# Supply headroom for latch-up, from the spacing of two curves

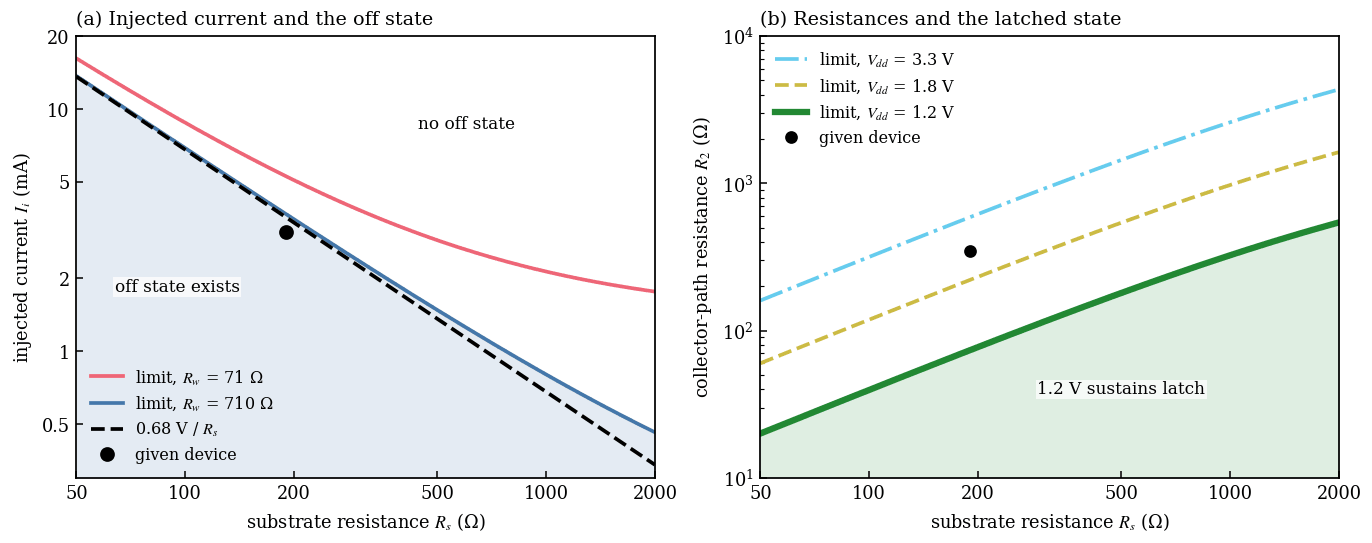

Panel (b) comes from a two-transistor model of CMOS latch-up with constant gains and fixed on-state voltages. Each curve gives the largest collector-path resistance $R_2$ at which a supply $V_{dd}$ can sustain the latched state. The curves bend, yet their vertical spacing stays the same across the whole range of substrate resistance $R_s$. That spacing contains a voltage.

The latched path needs a fixed voltage $V_0$ plus the drop across $R_2$. At the limit,

$$R_2^{\max}=\frac{V_{dd}-V_0}{I(R_s)},$$

where $I$ is the current through $R_2$ in the on state. It doesn't depend on the supply, so it cancels from the ratio of two limits at the same $R_s$.

**Reading.** At $R_s = 500\ \Omega$, the yellow curve (1.8 V) lies at about 540 Ω and the green one (1.2 V) at about 180 Ω. With 5% error on each, the ratio is $r = 3.0 \pm 0.2$, and

$$V_0=\frac{1.2\,r-1.8}{r-1}\ \text{V}=0.90\pm0.03\ \text{V}.$$

This is one base-emitter drop plus one saturation voltage. In this model, no supply below $V_0$ holds the latch, however small $R_2$ is. The tolerable resistance scales with the headroom $V_{dd}-V_0$, which is why cutting the supply by a third, from 1.8 to 1.2 V, cuts the limit by two thirds.

**A new case: 2.5 V.** No curve is drawn for this supply, but it must run parallel to the yellow one, higher by the factor

$$\frac{2.5-0.90}{1.8-0.90}=1.78\pm0.03.$$

Now divide the $R_2$ of the black dot by the yellow limit directly below it. The quotient falls short of 1.78 by about a tenth, slightly more than the 7% reading error. A 2.5 V supply would therefore keep this device latched once triggered, though with little to spare.

Run time: the run behind this took 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
